## Binding energies and laser calibration from carbon appearance intensities

A linearly polarised laser pulse strips carbon atoms one electron at a time. For each charge state $\mathrm{C}^{Z+}$, $Z=1,\dots,4$, the nominal peak intensity $J_Z$ at which the ion first appears is recorded. The actual peak intensity is $I_Z=\kappa J_Z$, with one unknown calibration factor $\kappa$ for the whole series. A separate calculation supplies the total energy $E$ needed to take the neutral atom to $\mathrm{C}^{4+}$, both in their ground states.

The following data were made for this exercise and rounded as readings are.

| Ion that appears | $J_Z$ (W/cm²) |
|---|---|
| $\mathrm{C}^{+}$ | 7.4 × 10¹³ |
| $\mathrm{C}^{2+}$ | 4.1 × 10¹⁴ |
| $\mathrm{C}^{3+}$ | 3.0 × 10¹⁵ |
| $\mathrm{C}^{4+}$ | 5.5 × 10¹⁵ |

Each $J_Z$ has an independent relative standard error $s_J$ of 8 %, rounding included. The total energy is $E=$ 148 eV with an independent standard error of 1 eV.

**Problem.** Infer the four ionisation energies $I_{p,Z}$ and the factor $\kappa$, with their standard errors.

### The forward model

Let $Z$ be the charge of the ion left behind, $e>0$ the elementary charge and $F>0$ the field amplitude. The $z$ axis points along the force on the electron at the field crest. The model treats the field as static at the crest, the ion as a point charge and the level as unshifted by the field. The electron's potential energy is then

$$U=-\frac{Zk}{r}-eFz,\qquad k=\frac{e^2}{4\pi\varepsilon_0}.$$

On the positive $z$ axis, $\partial U/\partial z=Zk/z^2-eF$ vanishes at $z_s=\sqrt{Zk/(eF)}$. The second derivative there is $-2Zk/z_s^3$ along the axis and $+Zk/z_s^3$ across it, so the point is a saddle. Its energy is

$$U_s=-2\sqrt{ZkeF}.$$

The model lets the ion appear when the saddle sinks to the level, $U_s=-I_{p,Z}$. This gives the barrier-suppression field

$$F_Z=\frac{I_{p,Z}^2}{4Zke}=\frac{\pi\varepsilon_0 I_{p,Z}^2}{Ze^3}.$$

For linear polarisation the cycle-averaged intensity at the pulse peak is $I=\tfrac12\varepsilon_0cF^2$. Hence

$$I_Z=K\,\frac{I_{p,Z}^4}{Z^2},\qquad K=\frac{\pi^2\varepsilon_0^3c}{2e^6},$$

where $K=$ 4.00 × 10⁹ W cm⁻² eV⁻⁴.

### Why the total energy is needed

The readings obey $\kappa J_Z=K I_{p,Z}^4/Z^2$. Replacing $\kappa$ by $\lambda\kappa$ and every $I_{p,Z}$ by $\lambda^{1/4}I_{p,Z}$ leaves all $J_Z$ unchanged. The intensities therefore fix the ratios of the ionisation energies but not their common scale.

The scale comes from energy conservation. Each step leads from one ground state to the next, so the energy differences telescope:

$$\sum_{Z=1}^{4}I_{p,Z}=E.$$

### Inversion

Define the dimensionless weights

$$w_Z=\left(\frac{Z^2J_Z}{J_1}\right)^{1/4}.$$

The forward model makes $I_{p,Z}$ proportional to $w_Z$, and the sum rule fixes the constant of proportionality:

$$I_{p,Z}=E f_Z,\qquad f_Z=\frac{w_Z}{\sum_k w_k},\qquad \kappa=\frac{K I_{p,1}^4}{J_1}.$$

The weights are $w_1=1$, $w_2=$ 2.17, $w_3=$ 4.37 and $w_4=$ 5.87. Their sum is 13.4, which gives $I_{p,1}=$ 11.0 eV and $\kappa=$ 0.801.

Setting $\kappa=1$ instead would give ionisation energies that add up to 156 eV, in place of the supplied 148 eV.

The sum of the four ionisation energies is compared with the supplied total $E=$ 148 eV as a trial factor $\kappa$ varies, with the readings $J_Z$ held at their tabulated values. The sum rises as $\kappa^{1/4}$ and meets $E$ only at $\kappa=$ 0.801; at the nominal scale $\kappa=1$ it lies above $E$.

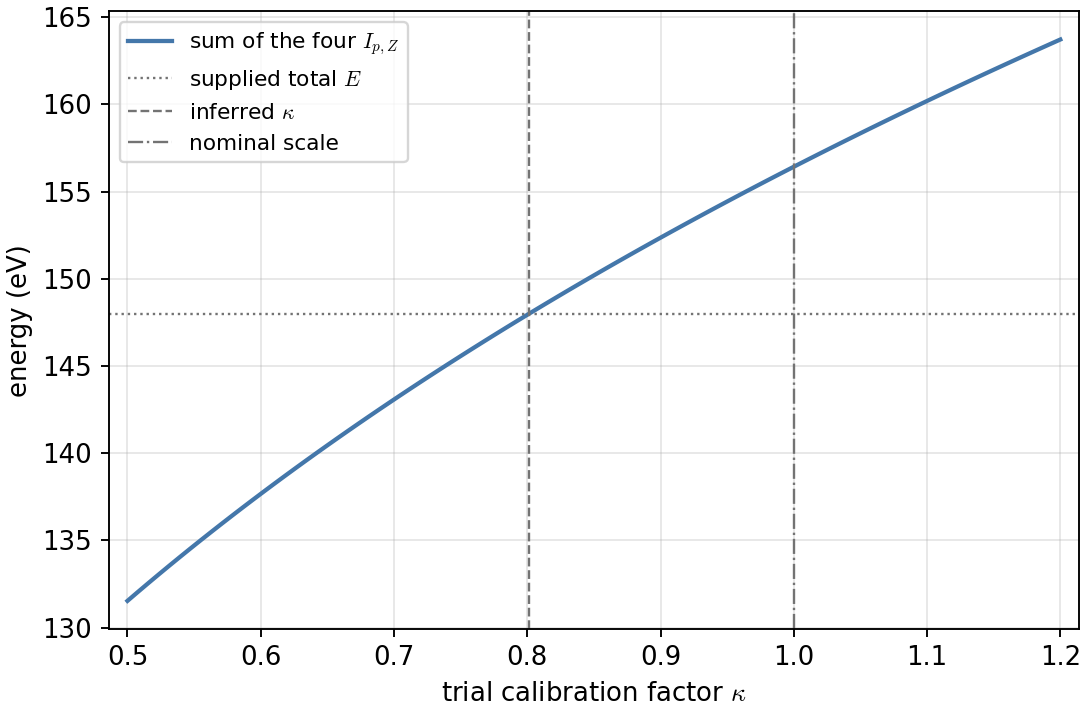

### How the data errors carry through

Write $u_Z=\delta\ln J_Z$ and $v=\delta\ln E$. To first order, differentiating the logarithm of $I_{p,Z}=Ew_Z/\sum_kw_k$ gives

$$\delta\ln I_{p,Z}=v+\frac14\left(u_Z-\sum_k f_ku_k\right).$$

The reference reading $J_1$ in the weights cancels between numerator and denominator. Inserting the case $Z=1$ into $\delta\ln\kappa=4\,\delta\ln I_{p,1}-u_1$ gives

$$\delta\ln\kappa=4v-\sum_k f_ku_k.$$

Let $s_E$ be the relative standard error of $E$, and let $Q=\sum_kf_k^2$. For independent errors the variances follow:

$$\operatorname{var}(\ln I_{p,Z})=s_E^2+\frac{s_J^2}{16}\left(1-2f_Z+Q\right),$$

$$\operatorname{var}(\ln\kappa)=16s_E^2+s_J^2Q.$$

Here $Q=$ 0.330 and $s_E=$ 0.68 %. The results, with standard errors, are as follows.

| $Z$ | $f_Z$ | $I_{p,Z}$ (eV) | Error (eV) | $F_Z$ (V/nm) |
|---|---|---|---|---|
| 1 | 0.0746 | 11.0 | 0.3 | 21.1 |
| 2 | 0.162 | 23.9 | 0.5 | 49.8 |
| 3 | 0.326 | 48.2 | 0.9 | 135 |
| 4 | 0.438 | 64.8 | 1.0 | 182 |

The calibration factor is

$\kappa=$ 0.80 ± 0.04.

The nominal scale $\kappa=1$ lies more than four standard errors above this value. These parameters belong to the model and the made-up data.

Three consequences follow from the error formulas.

- **Common intensity error.** If all $u_Z$ equal $u$, then $\sum_kf_k=1$ makes every $\delta\ln I_{p,Z}$ independent of $u$, while $\ln\kappa$ shifts by $-u$. The calibration factor absorbs the error.
- **Correlated energies.** For $i\ne j$ the covariance of $\ln I_{p,i}$ and $\ln I_{p,j}$ is $s_E^2+s_J^2(Q-f_i-f_j)/16$. The ratio $I_{p,i}/I_{p,j}$ then has the relative variance $s_J^2/8$, free of $s_E$. Its relative standard error is 2.8 %.
- **Weight of the readings.** A relative error in $J_Z$ enters $\ln\kappa$ with weight $f_Z$, so here the reading for $\mathrm{C}^{4+}$ counts most.

Five data determine five parameters, so no residual is left with which to test the forward model. A common error factor in $K$ goes into $\kappa$, while a model error that changes the ratios of the weights $w_Z$ shifts the inferred energies unnoticed.

### A model error: the shifted level

The effect of neglecting the level shift on a binding energy inferred from a known field can be derived for a highly excited level of hydrogen-like $\mathrm{C}^{5+}$, whose electron leaves a core of charge $Z=6$. In atomic units the zero-field binding energy is $Z^2/(2n^2)$. The unshifted model then gives $F=Z^3/(16n^4)$.

Now take the reddest Stark state with magnetic quantum number $m=0$. With $\xi=r+z$, parabolic separation gives the escape motion an energy $\mathcal E/2$ in the potential $-\beta/\xi-F\xi/4$, up to a term $-1/(4\xi^2)$ that drops out at leading order in large $n$. The motion in $\eta=r-z$ stays in its lowest state and takes the share $Z-\beta=\sqrt{-\mathcal E/2}$ at leading order. With $\mathcal E\propto Z^2/n^2$ this share is of order $Z/n$, so $\beta$ tends to $Z$. The barrier top lies at $\xi=2\sqrt{\beta/F}$, so the threshold is $\mathcal E=-2\sqrt{ZF}$ at this order.

The shifted level follows from the quantum condition for the escape motion. The state has $n-1$ nodes in $\xi$, so at leading order the integral of $p=\sqrt{\mathcal E/2+Z/\xi+F\xi/4}$ from $\xi=0$ to the turning point equals $\pi n$. At the threshold the turning point is the barrier top, and the root becomes a difference of two powers:

$$\int_0^{2\sqrt{Z/F}}\left(\sqrt{\frac Z\xi}-\frac{\sqrt{F\xi}}2\right)d\xi=\frac{4\sqrt2}{3}\,\frac{Z^{3/4}}{F^{1/4}}=\pi n.$$

Hence

$$F=\frac{2^{10}Z^3}{(3\pi n)^4}.$$

Inverting this field with the unshifted formula yields an apparent binding energy $2\sqrt{ZF}=64Z^2/(9\pi^2n^2)$. That is $128/(9\pi^2)=$ 1.44 times the zero-field value.